# Screening of the contact Lamb shift in two-electron ions at order 1/Z

## Statement

Two nonrelativistic electrons are bound in the singlet ground state $1s^2$ to a fixed point nucleus of charge $Z$. Hartree atomic units are used, $\alpha$ is the fine-structure constant, and the electron repulsion is treated by Rayleigh–Schrödinger perturbation theory. The density of one electron at the nucleus is

$$\langle\delta^3(\mathbf r_1)\rangle=\frac{Z^3}{\pi}R,\qquad R=1-\frac{\kappa}{Z}+O(Z^{-2}),\qquad \kappa=\frac{19}{16}-\frac34\ln 2, \tag{1}$$

so that $\kappa$ = 0.6676.

A contact term is an operator $C[\delta^3(\mathbf r_1)+\delta^3(\mathbf r_2)]$, taken to first order in $C$. Its coefficient may depend on $Z$ and $\alpha$ but is independent of the electron repulsion. It shifts the one-electron $1s$ level by $E_1=CZ^3/\pi$ and the two-electron level by $2E_1R$. The screening correction, defined as the excess over the two one-electron shifts, is

$$\Delta E=2E_1(R-1)=2E_1\left[-\frac{\kappa}{Z}+O(Z^{-2})\right]. \tag{2}$$

A model with two configurations gives $\kappa$ exactly. It is the smallest such model whose basis is independent of $Z$ in the scaled coordinates $Z\mathbf r$, because a single basis function of that kind gives a constant $R$.

## The two orbitals

In the proof, lengths are measured in units of $1/Z$ and energies in units of $Z^2$. With $\lambda=1/Z$ the Hamiltonian is

$$H=h_1+h_2+\frac{\lambda}{r_{12}},\qquad h=-\frac12\nabla^2-\frac1r ,$$

and the density at the nucleus is $R/\pi$.

The first orbital is the ground state of $h$, $\phi=e^{-r}/\sqrt\pi$, with energy $-1/2$. Its radial probability density $P$, the probability $Q$ beyond radius $r$, and the repulsive potential $v$ of its charge are

$$P=4r^2e^{-2r},\qquad Q=(1+2r+2r^2)e^{-2r},\qquad v=\frac1r-\left(1+\frac1r\right)e^{-2r}.$$

The mean repulsion is $\int_0^\infty Pv\,dr=5/8$.

The second orbital, $u=f(r)\phi$, is the linear response of $\phi$ to $v$:

$$\left(h+\tfrac12\right)u=-\left(v-\tfrac58\right)\phi,\qquad \langle\phi|u\rangle=0. \tag{3}$$

The right side is orthogonal to $\phi$ and the ground level of $h$ is nondegenerate, so (3) has a unique regular, normalisable solution. Since $(h+\tfrac12)f\phi=-\phi\,(Pf')'/(2P)$, the equation becomes $(Pf')'=2P(v-\tfrac58)$. Integration from the origin, where $Pf'$ vanishes, gives

$$f'=\frac58-\frac{3}{8r}-\frac{3}{16r^2}+\left(\frac12+\frac{3}{4r}+\frac{3}{16r^2}\right)e^{-2r}.$$

The singular terms cancel at the origin, where $f'=r/4+O(r^2)$.

Orthogonality fixes $f_0=f(0)$. Because $P=-Q'$, integration by parts turns $\int_0^\infty Pf\,dr=0$ into $f_0=-\int_0^\infty f'Q\,dr$. With $w=(e^{-2r}-e^{-4r})/r$ the integrand is

$$f'Q=\left(-\frac12+\frac r2+\frac{5r^2}{4}\right)e^{-2r}+\left(\frac{19}{8}+\frac{5r}{2}+r^2\right)e^{-4r}+\frac{3}{16}w'-\frac38w .$$

The first two terms integrate to $3/16$ and $25/32$. The third gives $-3/8$, since $w(0)=2$. The last contains Frullani's integral $\int_0^\infty w\,dr=\ln2$. Hence

$$f_0=-\frac{19}{32}+\frac38\ln2=-\frac{\kappa}{2}. \tag{4}$$

The whole function is

$$f=f_0+\frac{5r}{8}+\frac{1-e^{-2r}}{4}+\frac{3}{16}\left(\frac{1-e^{-2r}}{r}-2\right)-\frac38\int_0^{2r}\frac{1-e^{-t}}{t}\,dt .$$

## The two-configuration model

Let $N=\langle u|u\rangle$. The model is $H$ restricted to the two orthonormal spatial functions

$$A=\phi(1)\phi(2),\qquad B=\frac{u(1)\phi(2)+\phi(1)u(2)}{\sqrt{2N}},$$

each multiplied by the singlet spin function. Besides $N$, its matrix elements contain the integrals $K=\langle u|h+\tfrac12|u\rangle$ and $W=\langle B|r_{12}^{-1}|B\rangle$:

$$N=\int_0^\infty Pf^2\,dr,\qquad K=\frac12\int_0^\infty Pf'^2\,dr=-\int_0^\infty Pfv\,dr,$$

$$W=\frac1N\int_0^\infty\left(Pf^2v+\frac{q^2}{r^2}\right)dr,\qquad q(r)=\int_0^rP(s)f(s)\,ds .$$

The second form of $K$ follows from (3). The two terms of $W$ are the direct and exchange integrals, the latter written by Gauss's law through the enclosed overlap charge $q$. Quadrature gives $N$ = 0.1091, $K$ = 0.05550 and $W$ = 0.5228.

In the basis $(A,B)$ the Hamiltonian is

$$H=\left(-1+\frac{5\lambda}{8}\right)\mathbb 1+\begin{pmatrix}0&-\lambda b\\-\lambda b&D\end{pmatrix},\qquad b=K\sqrt{\frac2N},\qquad D=\frac KN+\lambda\left(W-\frac58\right).$$

With the values above, $D>0$ for $0\le\lambda\le1$. The ground state is $\cos\theta\,A+\sin\theta\,B$, with $0\le\theta<\pi/4$ and

$$\tan2\theta=\frac{2\lambda b}{D},\qquad E=-1+\frac{5\lambda}{8}+\frac D2-\sqrt{\frac{D^2}{4}+\lambda^2b^2}.$$

The operator $\pi\delta^3(\mathbf r_1)$ has the diagonal elements $1$ and $(1+f_0^2/N)/2$ and the off-diagonal element $f_0/\sqrt{2N}$. The model's density ratio is therefore

$$R_{\rm m}=\cos^2\theta+\frac{f_0}{\sqrt{2N}}\sin2\theta+\frac12\left(1+\frac{f_0^2}{N}\right)\sin^2\theta . \tag{5}$$

At small $\lambda$ the angle is $\theta=\lambda\sqrt{2N}+O(\lambda^2)$, in which $K$ has cancelled. The norm $N$ then cancels from the linear term of (5), which equals $2f_0\lambda$. With (4), the expansion reads

$$R_{\rm m}=1-\kappa\lambda+d\lambda^2+O(\lambda^3),\qquad d=f_0^2-N+\frac{\kappa N}{K}\left(W-\frac58\right).$$

The linear coefficient is that of (1). The quadratic coefficient, $d$ = −0.132, is a property of the model.

## Proof of the general statement

In the full two-electron space, write the ground state as $A+\lambda\Psi_1+O(\lambda^2)$, with $\Psi_1$ real and $\langle A|\Psi_1\rangle=0$. The first-order equation is

$$(h_1+h_2+1)\Psi_1=-\left(\frac{1}{r_{12}}-\frac58\right)A .$$

Multiply it by $\phi(2)$ and integrate over $\mathbf r_2$. The operator $h_2+\tfrac12$ drops out because it annihilates $\phi(2)$, and $1/r_{12}$ is averaged to $v(r_1)$. The projection $\int\phi(2)\Psi_1\,d^3r_2$ thus obeys both conditions in (3), and by uniqueness it equals $u(1)$. Exchange symmetry gives the same projection for the other electron, so

$$\Psi_1=u(1)\phi(2)+\phi(1)u(2)+X,$$

where $X$ is orthogonal to $\phi$ in each electron's coordinate separately.

The operator $\delta^3(\mathbf r_1)$ leaves electron 2 in the orbital $\phi$, so $\langle A|\delta^3(\mathbf r_1)|X\rangle=0$. The part of $\Psi_1$ that the model omits therefore contributes nothing to the first-order density, and

$$R=\pi\left[\phi(0)^2+2\lambda\,\phi(0)u(0)\right]+O(\lambda^2)=1+2f_0\lambda+O(\lambda^2).$$

Together with (4), this proves (1) and hence (2).

## A single function with a screened exponent

Letting the exponent of $A$ vary does not replace the second configuration. The normalised trial function proportional to $e^{-\zeta(r_1+r_2)}$ has the energy $\zeta^2-2\zeta+5\lambda\zeta/8$, which is least at $\zeta=1-5\lambda/16$. Its density ratio is

$$R_\zeta=\zeta^3=1-\frac{15}{16}\lambda+O(\lambda^2). \tag{6}$$

The linear coefficient is 1.40 times $\kappa$. To first order, the change of exponent replaces $f$ by $\tfrac{5}{16}(r-\tfrac32)$. This function has slope $5/16$ at the origin, whereas (3) requires $f'(0)=0$.

## Self-energy screening in Si¹²⁺

For $Z\alpha\ll1$, the electron–nucleus part of Bethe's leading logarithm in the one-loop self-energy is a contact term. In unscaled atomic units,

$$C=\frac43Z\alpha^3\ln\frac{1}{(Z\alpha)^2},\qquad E_1=\frac{4\alpha^3Z^4}{3\pi}\ln\frac{1}{(Z\alpha)^2}.$$

The energies below refer to this term alone. For $Z$ = 14, $Z\alpha$ is 0.102 and the logarithm is 4.562. The one-electron shift is $E_1$ = 0.7866 eV, and the unscreened sum is 1.573 eV. The model's mixing angle is 0.0338 rad.

| Treatment | $R$ | $Z(1-R)$ | $\Delta E$ (meV) |
|---|---|---|---|
| General result (1), through order $1/Z$ | 0.95231 | 0.6676 | -75.02 |
| Two configurations, (5) | 0.95174 | 0.6756 | -75.92 |
| Screened exponent, $\zeta^3$ in (6) | 0.93452 | 0.9167 | -103.01 |

At order $1/Z$, screening lowers the shift from this one-electron contact term by 4.77 percent. The two-configuration value differs from the first-order one by 0.90 meV, which comes from the terms of order $\lambda^2$ and higher in (5). As $Z\to\infty$, $Z(1-R)$ tends to $\kappa$ for the two-configuration model and to $15/16$ for the screened exponent.

The two-configuration curve stays close to $\kappa$ = 0.6676 even at small $Z$, whereas the screened-exponent curve lies above it throughout and moves away toward $15/16$ as $Z$ grows. The curves show $Z(1-R)$ from (5) and from $R_\zeta=\zeta^3$ against $Z$ on a logarithmic axis, with Si¹²⁺ marked. The gap between each curve and its own limit comes from that model's terms of order $\lambda^2$ and higher in $R$.

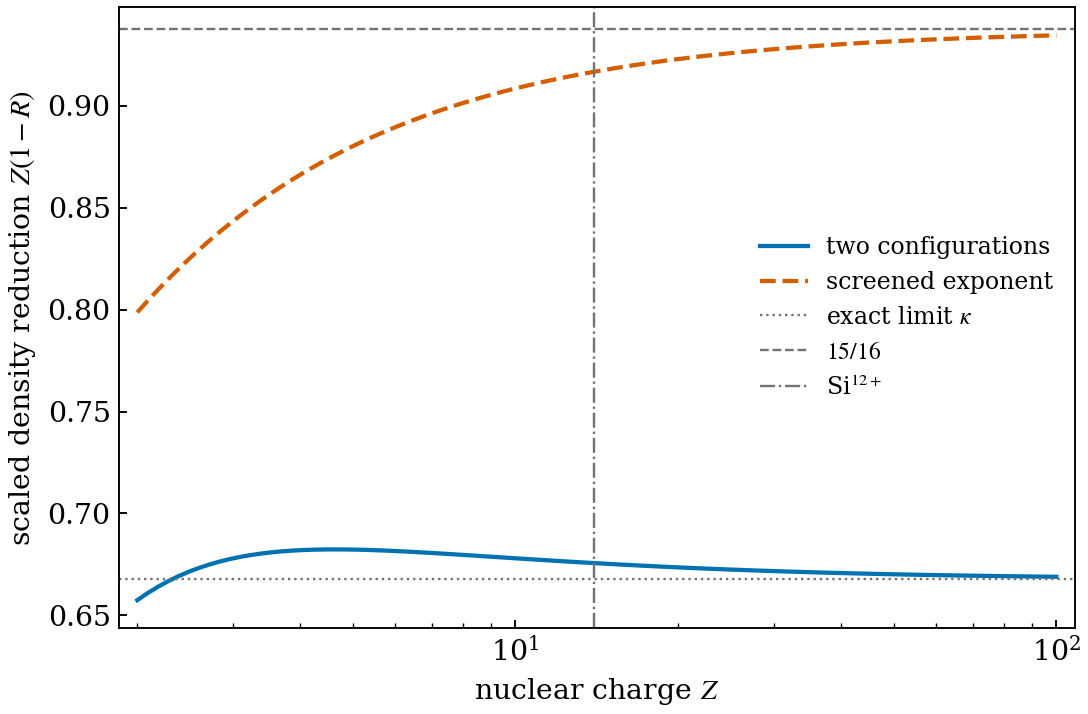

The premise of a one-electron contact operator sets the scope of (2). At zeroth order in the repulsion, $\langle\delta^3(\mathbf r_{12})\rangle=Z^3\int\phi^4\,d^3r=Z^3/(8\pi)$. A two-electron operator proportional to $\alpha^3\delta^3(\mathbf r_{12})$ therefore enters with the same power $\alpha^3Z^3$ as $\Delta E$, and it is not contained in (2).